Minimum implant time under a mask temperature limit

Every implanted ion brings heat into the wafer, so a limit on the temperature of the mask restricts how fast a dose can be delivered. The problem is to find the shortest implant time when the beam flux has a cap and the temperature rise has a limit. At each line marked "Predict", work out an answer before reading on.

1. Premises and conventions

Energies, heat capacities and fluxes are taken per unit area of wafer. Time t is counted from the start of the implant.

P1. The wafer is a slab of thickness d, mass density ρ and specific heat capacity c, all constant. Wafer and mask share one temperature T(t), uniform across the face and through the thickness. The heat capacity of the mask is set to zero, so the heat capacity per unit area is C = ρcd.

P2. The wafer rests on a chuck held at a fixed temperature T₀, and the temperature rise is θ = T − T₀. The whole heat loss per unit area and time is hθ, where the cooling coefficient h is a positive constant.

P3. The wafer starts at the chuck temperature: θ(0) = 0.

P4. All ions have the same kinetic energy E and the same charge ze, where e is the elementary charge. They arrive uniformly over the face and stop in the mask or the wafer, and their whole kinetic energy becomes heat on arrival. There is no other heat source.

P5. The heat flux q(t) brought by the beam can be set to any piecewise continuous function with 0 ≤ q(t) ≤ q_m, where q_m is the flux cap. Changes of flux take no time.

P6. The mask requires θ(t) ≤ M at every instant, where M > 0 is the allowed rise.

A function q(t) is called a schedule. A schedule that obeys P5 and P6 is called admissible.

2. From dose to energy

Predict: the implant must supply a dose Φ, in ions per unit area. Does the total heat depend on how quickly the ions are sent?

It does not. By P4 each ion gives the heat E whenever it arrives, so the areal energy to be delivered is

Q = ΦE.   (1)

If the ions carry an electric current density j, they arrive at the rate j/(ze) per unit area, and the heat flux is

q = jE/(ze).   (2)

At fixed E, choosing a flux is therefore the same as choosing a beam current density. The energy delivered up to time t is

D(t) = ∫₀ᵗ q(s) ds,   (3)

and the dose received by then is D(t)/E. The implant is complete at the first time at which D(t) = Q. We seek t_min, the least completion time among all admissible schedules.

3. The heat balance

Predict: write the equation for θ. Which combination of C and h is a time?

In a short interval dt the beam adds q dt, the chuck removes hθ dt, and the stored heat changes by C dθ. Conservation of energy gives

C dθ/dt = q − hθ.   (4)

The ratio τ = C/h = ρcd/h is a time, the thermal time constant. Divide (4) by C and multiply by the integrating factor exp(t/τ):

d/dt [θ exp(t/τ)] = (q/C) exp(t/τ).

Integrate from a time a, at which the rise is θ(a), to a later time t, and divide by exp(t/τ):

θ(t) = θ(a) exp(−(t − a)/τ) + (1/C) ∫ₐᵗ q(s) exp(−(t − s)/τ) ds.   (5)

Two properties follow from (5). The rise θ is continuous even where q jumps, because q is bounded and stands under an integral. Also, the weight exp(−(t − s)/τ) is positive, so adding flux at an earlier time cannot lower the temperature at a later time.

If q is constant between a and t, the integral term equals (qτ/C)[1 − exp(−(t − a)/τ)]. Since τ/C = 1/h,

θ(t) = q/h + [θ(a) − q/h] exp(−(t − a)/τ).   (6)

Under a constant flux the rise thus moves monotonically toward q/h. With q = 0 it decays toward zero, so a schedule that respects the limit up to completion also respects it after the beam is switched off.

4. Running at the cap

Predict: the beam is run at q_m from the start. Under what condition does the mask reach its limit, and when?

Put a = 0, θ(0) = 0 and q = q_m in (6), and call the result θ_m:

θ_m(t) = (q_m/h)[1 − exp(−t/τ)].   (7)

This function increases steadily from zero and approaches q_m/h from below. Whether it reaches M is decided by the ratio

r = hM/q_m.   (8)

If r ≥ 1, then θ_m(t) < q_m/h ≤ M at every finite time, and running at the cap is admissible throughout. By P5 no schedule delivers more than q_m t in a time t, so in this case t_min = Q/q_m.

From here on take q_m > hM, that is, 0 < r < 1. The limit is reached at the time t₁ for which θ_m(t₁) = M. By (7) and (8),

1 − exp(−t₁/τ) = r, so that exp(−t₁/τ) = 1 − r.

Taking the logarithm gives

t₁ = −τ ln(1 − r) = −(ρcd/h) ln(1 − hM/q_m).   (9)

The logarithm is negative because 1 − r lies between 0 and 1, so t₁ is positive. The energy delivered by then is Q₁ = q_m t₁.

5. A candidate schedule

Predict: at t₁ the mask is at its limit and some dose remains. What is the largest constant flux that can follow?

At θ = M, equation (4) reads C dθ/dt = q − hM. A flux above hM makes θ rise past M, and a flux below hM lets the wafer cool. The flux hM keeps θ at M, and it is available because hM < q_m. This suggests the candidate schedule

q*(t) = q_m for 0 ≤ t ≤ t₁,
q*(t) = hM for t > t₁.   (10)

By (6) its temperature rise is θ_m(t) up to t₁ and M afterwards. Since θ_m lies below M before t₁ and above M after t₁, the two stages can be written together as

θ*(t) = min(θ_m(t), M).   (11)

The candidate obeys P5 and P6, so it is admissible. Call the energy it delivers G(t). Integrating (10) gives

G(t) = q_m t for 0 ≤ t ≤ t₁,
G(t) = q_m t₁ + hM(t − t₁) for t > t₁.   (12)

The function G is continuous, strictly increasing and unbounded, so it takes each positive value Q once. In an implant the beam is switched off at that moment.

6. No admissible schedule is faster

A rival schedule might begin gently, or pause to let the wafer cool and then return to the cap. During such a burst its flux exceeds the candidate's holding flux hM. Comparing the two fluxes instant by instant therefore cannot settle which schedule finishes first.

Predict: integrate the heat balance over time. Can the delivered energy be written in terms of the temperature history alone?

It can. Write (4) as q = C dθ/dt + hθ, integrate from 0 to t and use P3:

D(t) = Cθ(t) + h ∫₀ᵗ θ(s) ds.   (13)

The first term is the heat still stored in the wafer, and the second is the heat already passed to the chuck. Both grow when θ is made larger. To deliver much energy in a given time, a schedule must keep the wafer hot.

Predict: name two upper bounds on the rise θ(t) of any admissible schedule, one from the beam and one from the mask.

For the first bound, apply (5) with a = 0 both to the flux q_m and to the schedule q, and subtract:

θ_m(t) − θ(t) = (1/C) ∫₀ᵗ [q_m − q(s)] exp(−(t − s)/τ) ds.

The bracket is non-negative by P5 and the weight is positive, so θ(t) ≤ θ_m(t). The second bound is P6 itself, θ(t) ≤ M. A quantity that exceeds neither of two numbers does not exceed the smaller of them, so by (11)

θ(t) ≤ θ*(t) for all t ≥ 0.   (14)

The candidate is at every instant at least as hot as any admissible rival. Now write (13) for the candidate, whose delivered energy is G, and subtract (13) for the rival:

G(t) − D(t) = C[θ*(t) − θ(t)] + h ∫₀ᵗ [θ*(s) − θ(s)] ds.   (15)

By (14) neither term on the right is negative. Hence D(t) ≤ G(t) at every time.

Suppose that the rival completes the implant at a time t_f. Then Q = D(t_f) ≤ G(t_f), so the candidate has reached Q at or before t_f. The candidate is therefore a fastest schedule, and t_min is the solution of G(t_min) = Q.

Predict: can a different schedule tie with it?

A tie means D(t_min) = G(t_min), so both non-negative terms in (15) vanish at t_min. The difference θ* − θ is continuous and non-negative, and such a function has zero integral over an interval only if it is zero throughout. Thus θ = θ* from 0 to t_min. Equation (4) then gives q = q* wherever both fluxes are continuous. The fastest schedule is unique, apart from its values at isolated instants, which deliver no energy.

7. The minimum time

Predict: solve G(t_min) = Q with (12). How many cases are there?

There are two, one for each stage. If Q ≤ q_m t₁, the implant ends during the first stage, and q_m t_min = Q. If Q > q_m t₁, the remainder Q − q_m t₁ is delivered at the flux hM, which takes the further time (Q − q_m t₁)/(hM). Under P1 to P6 and for q_m > hM, the result is

t_min = Q/q_m if Q ≤ q_m t₁,   (16a)

t_min = t₁ + (Q − q_m t₁)/(hM) if Q > q_m t₁,   (16b)

with t₁ = −(ρcd/h) ln(1 − hM/q_m). The fastest delivery heats at the cap until the dose is complete or the mask reaches its limit, and in the latter case continues at the flux hM.

Both expressions equal t₁ at Q = q_m t₁, so t_min is a continuous function of Q. Its slope changes there from 1/q_m to the larger value 1/(hM). Beyond that point each added unit of dose costs the time E/(hM), which does not depend on the cap.

8. What a higher cap can gain

Sections 8 to 10 treat the case Q > Q₁.

Predict: let q_m grow without bound while Q, C, h and M stay fixed. Does t_min go to zero?

First check that (16b) continues to apply. Substituting q_m = hM/r, equation (9) and hτ = C into Q₁ = q_m t₁, and expanding the logarithm for 0 < r < 1, gives

Q₁ = −CM ln(1 − r)/r = CM(1 + r/2 + r²/3 + …).   (17)

Raising the cap lowers r and so lowers Q₁ toward CM. The condition Q > Q₁ therefore remains true.

Next collect the terms in t₁ in (16b):

t_min = Q/(hM) − t₁(1/r − 1).

Inserting (9) gives

t_min = Q/(hM) − τ g(r), where g(r) = −[(1 − r)/r] ln(1 − r).   (18)

The function g is the series in parentheses in (17) multiplied by 1 − r. For n ≥ 1 the coefficient of rⁿ in the product is 1/(n + 1) − 1/n = −1/[n(n + 1)], so

g(r) = 1 − Σ rⁿ/[n(n + 1)], summed over n = 1, 2, 3, …   (19)

Every term of the sum is positive and increases with r. At r = 1 the sum telescopes to 1. Hence g falls steadily from 1 to 0 as r goes from 0 to 1, and (18) gives

Q/(hM) − τ < t_min < Q/(hM).   (20)

As the cap grows without bound, t_min approaches the lower bound, which equals (Q − CM)/(hM) and is positive because Q > Q₁ > CM. The wafer can store at most CM, and the rest of the energy must pass to the chuck at a rate of at most hM. No increase of the cap can save as much as τ[1 − g(r)].

9. The cost of a pause

Predict: during the holding stage the beam is switched off for a time t_p. It then runs at the cap until the rise is back at M, and returns to hM. Does the burst make up for the pause?

Assume that the dose is still incomplete when the burst ends. By (6) the pause lowers the rise to M exp(−t_p/τ). Applying (6) again, with q/h = M/r, the duration t_r of the burst satisfies

M = M/r + [M exp(−t_p/τ) − M/r] exp(−t_r/τ).

Multiply by r/M and rearrange to get 1 − r = [1 − r exp(−t_p/τ)] exp(−t_r/τ), so that

t_r = τ ln[(1 − r exp(−t_p/τ))/(1 − r)].   (21)

The pause and the burst together last t_p + t_r and deliver q_m t_r. The holding flux delivers the same energy in the time q_m t_r/(hM) = t_r/r. Completion is therefore delayed by

Δt = t_p + t_r − t_r/r.   (22)

The sign of Δt follows from (15). Once the rise is back at M, the first term of (15) is zero, and the energy shortfall is h times the integral of M − θ over the pause and the burst. Dividing this shortfall by the flux hM gives Δt as the integral of 1 − θ/M over the same interval. That integral is positive, so the burst does not make up for the pause.

10. The best constant flux

Predict: suppose that the flux must keep one value for the whole implant. At which moment does the mask limit bind?

By (6) the rise increases throughout, so it is greatest at the end. An implant of duration t uses the flux Q/t, and P6 requires (Q/(ht))[1 − exp(−t/τ)] ≤ M. Equivalently,

Q ≤ F(t), where F(t) = hMt/[1 − exp(−t/τ)].   (23)

With u = t/τ, the function F equals CM u/[1 − exp(−u)]. Its derivative with respect to u is

CM exp(−u)[exp(u) − 1 − u]/[1 − exp(−u)]²,

which is positive for u > 0 because exp(u) > 1 + u. So F increases, and it is unbounded because F(t) > hMt. At t₁ it has the value hMt₁/r = Q₁.

For Q > Q₁ there is thus one time t_c > t₁ with F(t_c) = Q, and this is the shortest duration allowed by (23). The corresponding flux hM/[1 − exp(−t_c/τ)] is below hM/r = q_m, so it also obeys P5. This schedule differs from the unique fastest one, which gives t_c > t_min. From F(t_c) > hMt_c we get t_c < Q/(hM). Together with (20),

0 < t_c − t_min < τ.   (24)

The two-stage schedule beats the best constant flux by less than one thermal time constant.

11. Numerical illustration

A dose of 10¹⁵ cm⁻² of B⁺ ions (z = 1) is implanted at 1 MeV. The cooling coefficient is h = 100 W/(m² K) and the allowed rise is M = 60 K. For a model wafer we assume ρ = 2300 kg/m³, c = 700 J/(kg K) and d = 0.8 mm, and we assume a flux cap q_m = 20000 W/m². The times and temperatures below are those of this model.

The areal energy from (1), the heat capacity, the time constant and the holding flux are

Q = 1.60 × 10⁶ J/m²,
C = 1288 J/(m² K),
τ = 12.9 s,
hM = 6000 W/m².

Predict: can the whole dose be delivered at the cap?

The ratio (8) is r = 0.30, which is below 1, so the limit is reached if the beam stays at the cap long enough. By (9) that happens at

t₁ = 4.59 s.

The energy delivered by then is Q₁ = 9.19 × 10⁴ J/m², corresponding to a dose of 5.73 × 10¹³ cm⁻². This is less than Q, so the cap cannot be kept throughout. Keeping it would finish the implant in 80.1 s, but by (7) the rise would reach 200 K, above the limit.

Predict: find the duration of the holding stage and the minimum time.

The remainder Q − Q₁ is delivered at the flux hM in 251.7 s. By (16b),

t_min = 256.3 s.

By (2), the beam current density is 0.020 A/m² in the first stage and 0.0060 A/m² in the second. At the end the wafer stores CM = 77280 J/m², which is 4.82 % of Q, and the rest has passed to the chuck.

The bounds (20) are 254.1 s and 267.0 s, and t_min lies between them. The best constant flux, found from (23), needs t_c = 267.0 s, so the two-stage schedule saves 10.7 s, less than τ as (24) requires. A pause of 10 s at the start of the holding stage would be followed by a burst of 2.68 s according to (21), and would delay completion by 3.74 s according to (22).

Predict: which shortens this implant more, doubling the cap or doubling the cooling coefficient?

In both cases q_m > hM and Q > q_m t₁ remain true, so (16b) and its form (18) apply. Doubling the cap leaves the term Q/(hM) unchanged and gives t_min = 255.2 s, a saving of 1.14 s. Doubling h halves that term and gives t_min = 129.6 s, a saving of 127 s. The doubled cooling thus saves more time than any increase of the cap, whose saving stays below τ[1 − g(r)] = 2.16 s.

The minimum time falls as Q/q_m until the cap reaches about the holding flux, and beyond that it is almost flat. The curves show t_min against the cap for h = 100 W/(m² K) and for twice that value, with Q, C and M fixed as above, together with the time Q/q_m needed without a mask limit. The assumed cap of 20000 W/m² lies on the flat part of both curves, where a higher cap gains little but doubled cooling nearly halves the time.

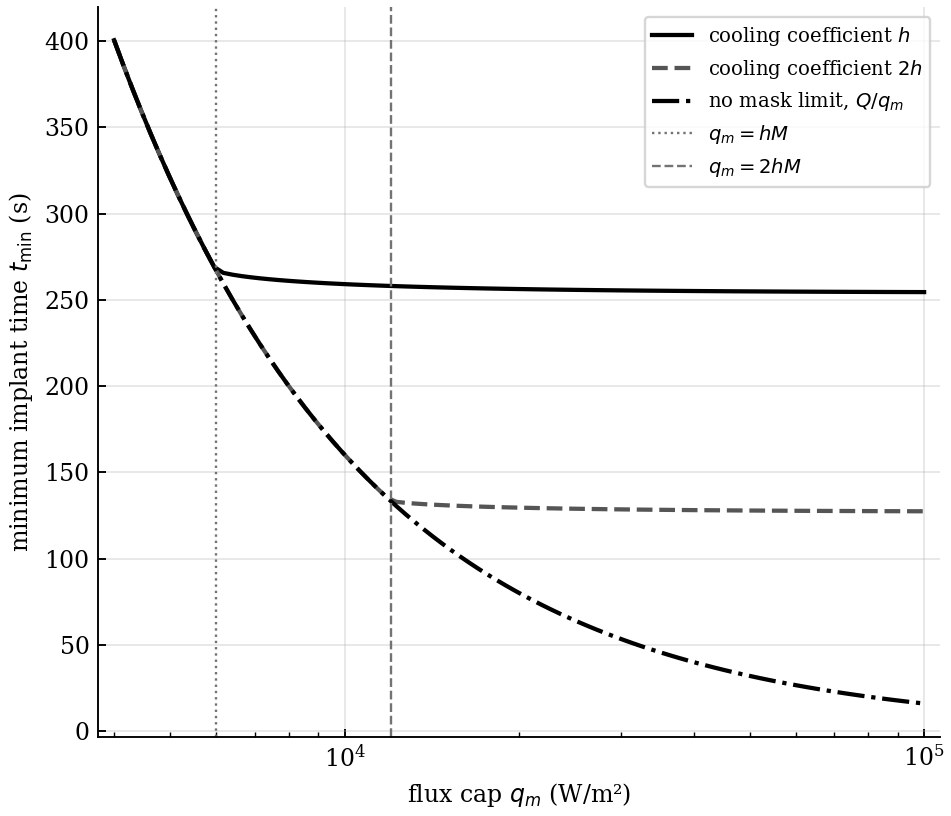

